\section*{Inferring a complex crossing from transition probabilities}

\subsection*{Data and unknowns}

A model semiconductor double quantum dot has the two-level Hamiltonian
\begin{equation}
H=\tfrac12\left[\varepsilon\,\sigma_z+X(\varepsilon)\,\sigma_x\right],\qquad \varepsilon=vt,\quad v>0 ,
\end{equation}
with real analytic coupling $X$ and gap $E=\sqrt{\varepsilon^2+X^2}>0$ on the real axis. The dot starts in the lower adiabatic state at $t\to-\infty$, and $P$ is the probability of the upper adiabatic state at $t\to+\infty$. The readings below were made for this exercise and rounded as data are. Their errors are independent, with a relative standard uncertainty $\sigma$ of 1 \%.

\begin{center}
\begin{tabular}{cc}
$x=1/v$ (ps/meV) & $P$\\ \hline
10 & 0.388\\
20 & 0.147\\
30 & 0.0574\\
40 & 0.0218\\
50 & 0.00849
\end{tabular}
\end{center}

Two things are to be found: the order $m$ of the zero of $E^2$ at the complex crossing that governs the transition, and then the minimum gap.

\subsection*{From the order to a pole}

Define $E\cos\theta=\varepsilon$, $E\sin\theta=X$ and $w=\hbar^{-1}\int_0^t E\,dt'$. Then
\begin{equation}
\theta=\frac1{2i}\ln\frac{\varepsilon+iX}{\varepsilon-iX},\qquad E^2=(\varepsilon+iX)(\varepsilon-iX).
\end{equation}
Both factors could vanish together at $\varepsilon=0$, but the gap is open there. Hence a zero of order $m$ at complex $\varepsilon_c$ belongs to one factor. Near it $\theta\simeq\pm(m/2i)\ln(\varepsilon-\varepsilon_c)$ and $w-w_c\propto(\varepsilon-\varepsilon_c)^{(m+2)/2}$, so
\begin{equation}
\frac{d\theta}{dw}\simeq\frac{r}{w-w_c},\qquad r=\mp i\gamma,\qquad \gamma=\frac{m}{m+2}.
\end{equation}

With dynamical phases $e^{\mp iw/2}$ removed from the upper and lower amplitudes $a_\pm$, the Schr\"odinger equation reads
\begin{equation}
\frac{da_+}{dw}=\frac12\frac{d\theta}{dw}e^{iw}a_-,\qquad
\frac{da_-}{dw}=-\frac12\frac{d\theta}{dw}e^{-iw}a_+ .
\end{equation}
The premises are that one crossing in the upper half-plane has the smallest $\operatorname{Im}w_c$, that $d\theta/dw$ is analytic in the strip below it, and that it is integrable at both ends of the strip.

\subsection*{The prefactor}

First-order theory sets $a_-=1$. To leading order as $v\to0$, closing the contour around the pole gives
\begin{equation}
|a_+|_{\rm first}=\left|2\pi i\,\frac r2\,e^{iw_c}\right|=\pi\gamma\,e^{-\operatorname{Im}w_c}.
\end{equation}

To keep the change of $a_-$, move the path up to $\operatorname{Im}w=\operatorname{Im}w_c$, indented below $w_c$. Put $z=w-w_c$, $a=a_-$ and $b=a_+e^{-iw_c}$. As $v\to0$ at fixed $z$, the pole form gives
\begin{equation}
a'=-\frac{r}{2z}e^{-iz}b,\qquad b'=\frac{r}{2z}e^{iz}a .
\end{equation}
Away from $w_c$, $d\theta/dw$ is a slowly varying factor of order $v$ multiplying an oscillation, and its contribution vanishes with $v$.

The transfer matrix follows in four steps.
\begin{enumerate}
\item On a large arc in the lower half-plane, the solution that starts as $(a,b)=(0,1)$ keeps $a$ of order $e^{-iz}/z$, so it ends as $(0,1)$. The system is traceless, so the transfer matrix has determinant 1. From left to right below the pole it is therefore
\begin{equation}
L=\begin{pmatrix}1&0\\B&1\end{pmatrix}.
\end{equation}
\item The map $(a,b)(z)\to(b,-a)(-z)$ takes solutions to solutions and exchanges the lower and upper paths. The transfer above the pole is
\begin{equation}
U=\begin{pmatrix}1&B\\0&1\end{pmatrix}.
\end{equation}
\item The product $U^{-1}L$ is one circuit around $z=0$. The residue matrix of the system there has eigenvalues $\pm\gamma/2$, which do not differ by an integer because $0<\gamma<1$. The circuit therefore has eigenvalues $e^{\pm i\pi\gamma}$.
\item Equating traces gives $2-B^2=2\cos\pi\gamma$, so $|B|=2\sin(\pi\gamma/2)$.
\end{enumerate}
The initial condition is $(a,b)=(1,0)$, which $L$ takes to $(1,B)$. Thus, to leading order as $v\to0$,
\begin{equation}
P=4\sin^2\!\left(\frac{\pi\gamma}{2}\right)e^{-2\operatorname{Im}w_c}.
\end{equation}

\subsection*{Fitting the line}

Since $w=(\hbar v)^{-1}\int_0^\varepsilon E\,d\varepsilon'$, the exponent is proportional to $x$:
\begin{equation}
\ln P=\beta-Sx,\qquad \beta=2\ln\!\left[2\sin\frac{\pi\gamma}{2}\right],\qquad
S=\frac2\hbar\operatorname{Im}\int_0^{\varepsilon_c}E\,d\varepsilon .
\end{equation}
The fit takes this leading form as a premise at all five settings. To first order in the errors, each $y_j=\ln P_j$ has standard error $\sigma$. With $D=\sum_j(x_j-\bar x)^2$, least squares gives
\begin{equation}
S=-\frac{\sum_j(x_j-\bar x)y_j}{D},\quad \beta=\bar y+S\bar x,\quad
\sigma_S=\frac{\sigma}{\sqrt D},\quad
\sigma_\beta=\sigma\sqrt{\frac15+\frac{\bar x^2}{D}} .
\end{equation}
The data yield $\beta=$ 0.0025 $\pm$ 0.0105 and $S=$ 0.09553 $\pm$ 0.00032 meV/ps.

\subsection*{Inferring the order}

Inverting the intercept,
\begin{equation}
\gamma=\frac2\pi\arcsin\frac{e^{\beta/2}}2,\qquad m=\frac{2\gamma}{1-\gamma}.
\end{equation}
Differentiation gives $d\gamma/d\beta=\pi^{-1}\tan(\pi\gamma/2)$ and $dm/d\gamma=2/(1-\gamma)^2$, hence
\begin{equation}
\sigma_m=\frac{2\tan(\pi\gamma/2)}{\pi(1-\gamma)^2}\,\sigma_\beta .
\end{equation}
The result is $m=$ 1.002 $\pm$ 0.009. The order is an integer, and $m=1$ lies within one standard error. The crossing is a simple zero of $E^2$, with $\gamma=1/3$ and prefactor $2\sin(\pi/6)=1$.

The leading small-$v$ form of first-order theory would read the same intercept as $\gamma_1=e^{\beta/2}/\pi$, with
\begin{equation}
m_1=\frac{2\gamma_1}{1-\gamma_1},\qquad
\sigma_{m_1}=\frac{\gamma_1}{(1-\gamma_1)^2}\,\sigma_\beta .
\end{equation}
This gives 0.936 $\pm$ 0.007, more than five standard errors below 1. The cause is its amplitude prefactor $\pi/3$ in place of 1, which multiplies the probability by $\pi^2/9=$ 1.097.

The plot below shows the intercept $\beta$ that each leading small-$v$ form assigns to an order $m$, here treated as continuous, with horizontal lines one standard error above and below the fitted value. At $m=1$ the curve with the full prefactor passes between these lines, while the first-order curve lies above both and crosses them at smaller, non-integer $m$.

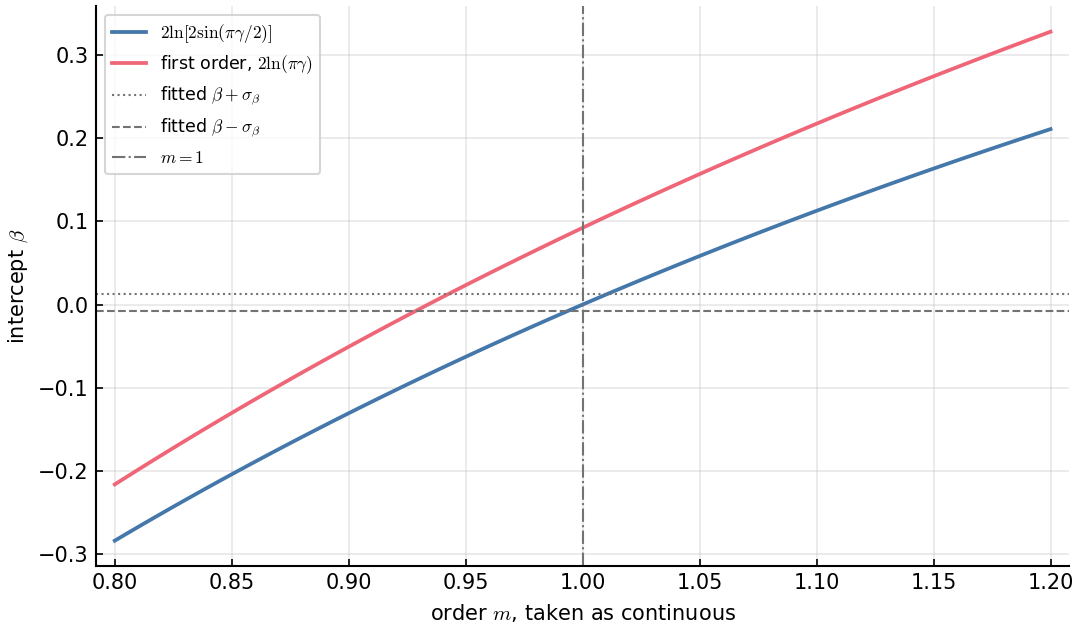

\subsection*{Inferring the gap}

Now adopt the model with constant coupling $X=\Delta$, which has a simple zero at $\varepsilon_c=i\Delta$. Its minimum gap is $\Delta$. With $\varepsilon=i\Delta y$,
\begin{equation}
S=\frac{2\Delta^2}{\hbar}\int_0^1\sqrt{1-y^2}\,dy=\frac{\pi\Delta^2}{2\hbar},\qquad
\Delta=\sqrt{\frac{2\hbar S}{\pi}} .
\end{equation}
For this model the Landau--Zener theorem gives $\ln P=-Sx$ at every $v>0$, so the straight line needs no small-$v$ premise.

With the intercept held at a value $\beta_0$, the least-squares slope and the error of the gap are
\begin{equation}
S_0=\frac{\sum_jx_j(\beta_0-y_j)}{\sum_jx_j^2},\qquad
\sigma_\Delta=\frac{\Delta}{2S_0}\frac{\sigma}{\sqrt{\sum_jx_j^2}} .
\end{equation}
For $\beta_0=0$ this gives $\Delta=$ 0.2000 $\pm$ 0.0001 meV. Leaving the intercept free would give a standard error of 0.0003 meV, because the errors of $\beta$ and $S$ are correlated.

Fixing $\beta_0=\ln(\pi^2/9)$, as the leading small-$v$ form of first-order theory demands, gives 0.2026 meV. The shift exceeds ten standard errors: a wrong prefactor is absorbed as a wrong gap.

\subsection*{Precision needed}

The leading small-$v$ forms of the two theories differ in intercept by $\ln(\pi^2/9)$. Separating them by $k$ standard errors with these five settings requires
\begin{equation}
\sigma\le\frac{\ln(\pi^2/9)}{k\sqrt{1/5+\bar x^2/D}} .
\end{equation}
For $k=3$ the bound on the relative uncertainty of each probability is 2.9 \%.